\section*{Detachment of a dislocation from Ag$_3$Sn particles in SAC305}

\subsection*{Problem}

In a model of the solder SAC305, a dislocation in the tin matrix meets a straight row of equal, incoherent Ag$_3$Sn particles. It has climbed past them and now lies in its glide plane again, still attached to the departure side of each particle. Its line energy per unit length is $\Gamma$ in the matrix and $k\Gamma$ on the interface, with $0<k<1$. The model parameters are all assumed:

\begin{itemize}
\item matrix shear modulus $G=18$ GPa and Burgers vector length $b=0.32$ nm;
\item centre-to-centre particle spacing $L=400$ nm;
\item line energy ratio $k=0.85$.
\end{itemize}

Take $\Gamma=Gb^2/2$ for every line direction, so that the line tension equals $\Gamma$. Each particle cuts the glide plane in a disk of radius $r$; work to leading order in $r/L$. The resolved shear stress $\tau$ pushes the line forward.

\begin{enumerate}
\item[(a)] Derive the stress $\tau_d$ at which the line detaches without thermal activation, and express it through the Orowan stress $\tau_{\mathrm{Or}}$ of the row.
\item[(b)] Calculate $\tau_{\mathrm{Or}}$ and $\tau_d$.
\item[(c)] A resolved shear stress $\tau_a=5$ MPa is applied. Does the line detach athermally? If not, find the angle over which it stays attached.
\item[(d)] The particles coarsen while $G$, $b$ and $k$ stay fixed. At which spacing $L_c$ does $\tau_d$ fall to $\tau_a$?
\end{enumerate}

\subsection*{Solution}

\textbf{(a) Force balance.} Let $x$ run along the particle row and $y$ in the direction of glide. Between two particles the line bows forward and meets the row at the angle $\psi$ at each end. The stress exerts the force $\tau b$ per unit length, normal to the line. Its $y$ components add up to $\tau bL$ over the span $L$, and the tension at the two ends balances them:
\begin{equation}
\tau bL=2\Gamma\sin\psi .
\end{equation}
The right-hand side is largest at $\psi=\pi/2$. Above the corresponding stress no bowed equilibrium exists, which defines the Orowan stress
\begin{equation}
\tau_{\mathrm{Or}}=\frac{2\Gamma}{bL}=\frac{Gb}{L},
\qquad \sin\psi=\frac{\tau}{\tau_{\mathrm{Or}}} .
\end{equation}

\textbf{Energy of the attached segment.} Let the line cover the departure side of the disk from $-\theta$ to $\theta$, measured at the disk centre from the $y$ axis. The attached length is $2r\theta$, and the right-hand contact point is $(r\sin\theta,\,r\cos\theta)$. Hold a point of the right-hand arm at $(\ell\cos\psi,\,\ell\sin\psi)$, with $r\ll\ell\ll L$. To first order in $r$, the arm between these two points has the length
\begin{equation}
\ell-r\left(\sin\theta\cos\psi+\cos\theta\sin\psi\right)=\ell-r\sin(\theta+\psi).
\end{equation}
A change of $\theta$ alters the swept area by an amount of order $r\ell$. The work of the stress is then of order $\tau b r\ell\sim\Gamma r\,\ell/L$, which vanishes against $\Gamma r$ as $\ell/L\to0$. With both arms, the energy is
\begin{equation}
\Phi(\theta)=2\Gamma\left[kr\theta+\ell-r\sin(\theta+\psi)\right],
\qquad
\frac{d\Phi}{d\theta}=2\Gamma r\left[k-\cos(\theta+\psi)\right].
\end{equation}

\textbf{Threshold.} Define $\varphi_c=\arccos k$. If $\psi<\varphi_c$, the derivative vanishes at
\begin{equation}
\theta=\varphi_c-\psi>0,
\qquad
\frac{d^2\Phi}{d\theta^2}=2\Gamma r\sqrt{1-k^2}>0,
\end{equation}
so the line rests in an energy minimum and stays attached. If $\psi>\varphi_c$, then $d\Phi/d\theta>0$ for all $0\le\theta\le\pi/2$. The contact shrinks to a point, and the forward pull $2\Gamma\sin\psi$ of the arms frees the line. The threshold is therefore $\psi=\varphi_c$, where $\sin\psi=\sqrt{1-k^2}$:
\begin{equation}
\boxed{\;\tau_d=\tau_{\mathrm{Or}}\sqrt{1-k^2}\;}
\end{equation}

\textbf{(b) Stresses.} Since $1\ \mathrm{GPa\,nm^2}=1\ \mathrm{nN}$, the line energy per unit length, which is a force, is
\begin{equation}
\Gamma=\tfrac12(18\ \mathrm{GPa})(0.32\ \mathrm{nm})^2=0.922\ \mathrm{nN}.
\end{equation}
The two stresses follow:
\begin{align}
\tau_{\mathrm{Or}}&=\frac{(18\ \mathrm{GPa})(0.32\ \mathrm{nm})}{400\ \mathrm{nm}}=14.4\ \mathrm{MPa},\\
\tau_d&=(14.4\ \mathrm{MPa})\sqrt{1-(0.85)^2}=7.59\ \mathrm{MPa}.
\end{align}

\textbf{(c) Applied stress.} Since $\tau_a<\tau_d$, the line does not detach athermally. The angles are
\begin{align}
\varphi_c&=\arccos(0.85)=31.8^\circ,\\
\psi&=\arcsin\frac{5\ \mathrm{MPa}}{14.4\ \mathrm{MPa}}=20.3^\circ,\\
\theta&=\varphi_c-\psi=11.5^\circ .
\end{align}
The line stays attached over the full angle $2\theta=22.9^\circ$ of the disk.

\textbf{(d) Critical spacing.} Setting $\tau_d=\tau_a$ and solving for the spacing gives
\begin{equation}
L_c=\frac{Gb}{\tau_a}\sqrt{1-k^2}
=\frac{(18000\ \mathrm{MPa})(0.32\ \mathrm{nm})}{5\ \mathrm{MPa}}\sqrt{1-(0.85)^2}
=607\ \mathrm{nm}.
\end{equation}
Because $\tau_d\propto1/L$ at fixed $G$, $b$ and $k$, the applied stress exceeds the detachment threshold for every $L>L_c$ in this model.

How far must the particles coarsen before the applied stress frees the line? The plot shows $\tau_d$ and $\tau_{\mathrm{Or}}$ against the spacing $L$ at fixed $G=18$ GPa, $b=0.32$ nm and $k=0.85$, with $\tau_a=5$ MPa as a horizontal line. The detachment stress falls to $\tau_a$ at $L_c=607$ nm, where the Orowan stress still lies above the applied stress.

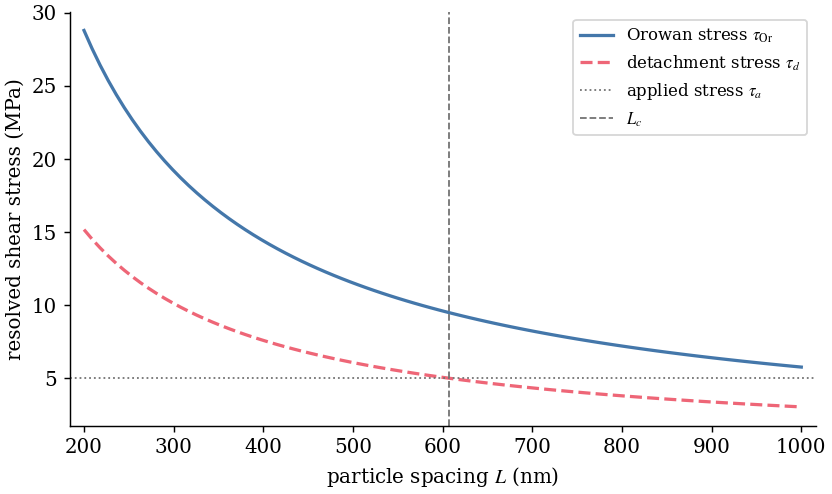

